THERMOMECHANICAL FIELD LIMIT OF A RESONANT LORENTZ-FORCE MAGNETOMETER

Result to be derived

B_n = √(4 k_B T m_eff ω₀/Q) / (I L ⟨f⟩), in T/√Hz

I: rms value of the sinusoidal current at the resonance ω₀.
L: beam length.
f(x): mode shape with peak value 1.
⟨f⟩ = (1/L)∫f dx: its mean over the beam.
m_eff: modal mass belonging to this normalization.
Spectral densities are one-sided and per hertz.

1. Premises

P1. A uniform beam, clamped at x = ±L/2, has mass per length μ, Young's modulus Y and second moment of area J. Its deflection y(x,t) is small and obeys linear Euler–Bernoulli theory without axial tension. In vacuum no fluid adds to the inertia.
P2. The drag force per length is −μγ ∂y/∂t, with constant γ. The quality factor is defined as Q = ω₀/γ.
P3. A current source imposes i(t) = √2 I cos ω₀t along the whole beam. The sensed field component B is uniform, constant during a measurement, and perpendicular to both the beam and the deflection.
P4. The beam is in classical thermal equilibrium at temperature T with the current on. The thermal force on the mode is stationary and white, with zero mean.
P5. The modal displacement is read without error, and all parameters except B are known.

2. From the beam to one oscillator

The equation of motion, with p the applied force per length, is

μ ∂²y/∂t² + μγ ∂y/∂t + YJ ∂⁴y/∂x⁴ = p(x,t).

A mode shape f satisfies YJ f'''' = μω₀² f, with f = f' = 0 at both ends. Define the modal coordinate

q(t) = ∫f y dx / ∫f² dx.

Multiply the equation of motion by f and integrate over the beam. Four integrations by parts move the derivatives from y to f. The boundary terms vanish because f, f', y and ∂y/∂x vanish at the clamps:

YJ ∫f ∂⁴y/∂x⁴ dx = YJ ∫f'''' y dx = μω₀² ∫f y dx.

Hence

m_eff q̈ + c q̇ + k q = ∫f p dx,
m_eff = μ∫f² dx = μL⟨f²⟩,
c = m_eff γ = m_eff ω₀/Q,
k = m_eff ω₀².

The energy separates as well. Write y = q f + y₁, so that ∫f y₁ dx = 0. The kinetic cross term is proportional to ∫f ∂y₁/∂t dx = 0. The elastic cross term is proportional to YJ∫f'' y₁'' dx = μω₀²∫f y₁ dx = 0. The mode therefore contributes ½m_eff q̇² + ½k q² to the energy, without coupling to the rest.

3. The magnetic signal force

A current element i dx in the perpendicular field B feels a force of magnitude iB dx. Choose the positive y direction along this force for i > 0 and B > 0. Then p = iB, and the modal force is

F_L(t) = i(t) B ∫f dx = √2 I B L⟨f⟩ cos ω₀t.

The mean ⟨f⟩ enters because the force is uniform while each element moves in proportion to f.

4. The thermal force

Let F_th be the thermal modal force and S_F its one-sided density. With E[·] the ensemble mean, whiteness means

E[F_th(t) F_th(t')] = (S_F/2) δ(t − t').

Equipartition fixes S_F. By linearity, the thermal part of q is the same as without the signal force. Its variance is the integral of S_F times the squared response over frequency ν = ω/2π:

E[q²] = S_F ∫₀^∞ dν / [(k − m_eff ω²)² + c²ω²].

With r = ω/ω₀ this becomes

E[q²] = S_F K / (2π m_eff² ω₀³),
K = ∫₀^∞ dr/R(r),
R(r) = (1 − r²)² + r²/Q².

Evaluation of K: the substitution r → 1/r gives K = ∫₀^∞ r² dr/R(r), since R(1/r) = R(r)/r⁴. Average the two forms and divide numerator and denominator by r²:

K = ½ ∫₀^∞ (1 + 1/r²) dr / [(r − 1/r)² + 1/Q²].

Set v = r − 1/r. Then dv = (1 + 1/r²) dr, and v runs from −∞ to ∞:

K = ½ ∫ dv/(v² + 1/Q²) = πQ/2.

Therefore

E[q²] = S_F Q/(4 m_eff² ω₀³) = S_F/(4kc).

Equipartition requires ½k E[q²] = ½k_B T, so

S_F = 4 k_B T c = 4 k_B T m_eff ω₀/Q.

The velocity gives the same strength: its variance contains ∫r² dr/R, which equals K, so m_eff E[q̇²] = k E[q²] = k_B T.

5. From force noise to field noise

The error-free record of q yields the total modal force

P(t) = m_eff q̈ + c q̇ + k q = s(t) B + F_th(t),
s(t) = √2 I L⟨f⟩ cos ω₀t.

Take a record of duration τ equal to a whole number of periods. Consider estimates that are linear in P over this record:

B_est = ∫₀^τ w(t) P(t) dt.

The weight w must satisfy ∫w s dt = 1, so that E[B_est] = B. The delta correlation of F_th gives the variance

Var B_est = (S_F/2) ∫w² dt.

The Cauchy–Schwarz inequality gives 1 = (∫w s dt)² ≤ ∫w² dt ∫s² dt. Over whole periods ∫2cos² ω₀t dt = τ, so ∫s² dt = (I L⟨f⟩)² τ. Thus

Var B_est ≥ S_F / [2τ (I L⟨f⟩)²].

Equality holds for w = s/∫s² dt, that is,

w(t) = √2 cos ω₀t / (I L⟨f⟩ τ).

This weight is synchronous demodulation of the reconstructed force, followed by averaging.

To express the variance per root hertz, compare it with white field noise of one-sided density S_B. Its correlation is (S_B/2)δ(t − t'), so its average over τ has variance S_B/(2τ). Equating the two variances gives S_B = S_F/(I L⟨f⟩)². With B_n = √S_B,

B_n = √(4 k_B T m_eff ω₀/Q) / (I L⟨f⟩).

Current convention: if the current is specified by its peak value I_p, substitute I = I_p/√2.

Normalization check: replacing f by λf, with λ > 0, multiplies √m_eff and ⟨f⟩ by the same factor λ. B_n is unchanged.

6. Mode integrals of the clamped beam

Use u = 2x/L, from −1 to 1. An even solution of the mode equation that vanishes at u = ±1 is

f(u) = [cos(au)/cos a − cosh(au)/cosh a] / D,
D = 1/cos a − 1/cosh a.

The constant D makes f(0) = 1. Zero slope at the clamps requires

tan a + tanh a = 0.

There is no root in 0 < a < π/2, where both terms are positive. Between π/2 and π the left side increases from −∞ to a positive value, so there is one root: a = 2.3650. This is the lowest symmetric mode.

The centre is the peak. For 0 < z < π, the derivative of sin z/sinh z has the sign of cos z sinh z − sin z cosh z. This expression starts at 0 and has derivative −2 sin z sinh z < 0, so sin z/sinh z decreases. For 0 < u < 1 it follows that sin(au)/sinh(au) > sin a/sinh a = −cos a/cosh a. Since cos a < 0 and D < 0, this inequality makes f'(u) negative. Thus f falls from 1 at the centre to 0 at each clamp.

Mean of f, using symmetry and the root condition:

⟨f⟩ = ∫₀¹ f du = (tan a − tanh a)/(aD) = −2 tanh a/(aD).

Mean square, from the three terms of the squared bracket:

∫₀¹ cos²(au) du/cos² a = 1/(2cos² a) + tan a/(2a)
∫₀¹ cosh²(au) du/cosh² a = 1/(2cosh² a) + tanh a/(2a)
−2∫₀¹ cos(au)cosh(au) du/(cos a cosh a) = −(tan a + tanh a)/a = 0

The terms with 1/(2a) cancel in the sum. What remains is ½(1/cos² a + 1/cosh² a) = ½(1 + tan² a + 1 − tanh² a) = 1. Hence

⟨f²⟩ = 1/D².

Numerically, ⟨f⟩ = 0.5232 and ⟨f²⟩ = 0.3965.

For a rectangular section of width W along the field and thickness h along the motion, with density ρ, μ = ρWh and J = Wh³/12. The mode equation gives YJ(2a/L)⁴ = μω₀², so

ω₀ = (4a²h/L²) √(Y/(12ρ)).

Insert m_eff = ρWhL/D², ω₀ and ⟨f⟩ into the field limit. D cancels:

B_n = [a²h/(I tanh a)] √[4 k_B T W √(Yρ/12) / (Q L³)].

At fixed T, Q, I, material parameters and cross-section, B_n therefore scales as L^(−3/2).

7. Numerical illustration: a model polysilicon beam in vacuum

Given conditions:
L = 500 μm
T = 300 K
I = 0.1 mA rms

Assumed model parameters:
W = 10 μm
h = 2 μm
Y = 160 GPa
ρ = 2300 kg/m³
Q = 10000

Evaluation in order:
Resonance frequency: ω₀/2π = 68.6 kHz
Modal mass: m_eff = 9.12 × 10⁻¹² kg
Drag coefficient: c = m_eff ω₀/Q = 3.93 × 10⁻¹⁰ kg/s
Thermal force density: √S_F = 2.55 × 10⁻¹⁵ N/√Hz
Force per field: I L⟨f⟩ = 2.62 × 10⁻⁸ N/T, rms force for a constant field

The thermomechanical field limit of the model beam is

B_n = 9.75 × 10⁻⁸ T/√Hz.

A tenfold longer beam lowers the field limit by a factor of 31.6, a tenfold higher Q only by a factor of 3.16. The figure shows B_n against L for three values of Q, with T = 300 K, I = 0.1 mA rms, and the cross-section and material parameters of the model beam held fixed.

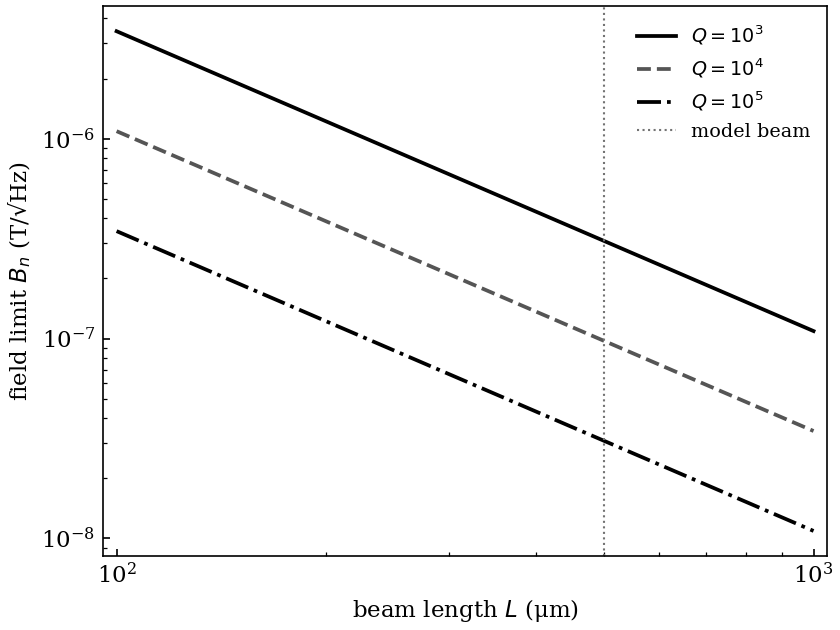

For a record of 100000 periods, τ = 1.46 s. The standard deviation of the optimal linear field estimate is B_n/√(2τ) = 5.71 × 10⁻⁸ T.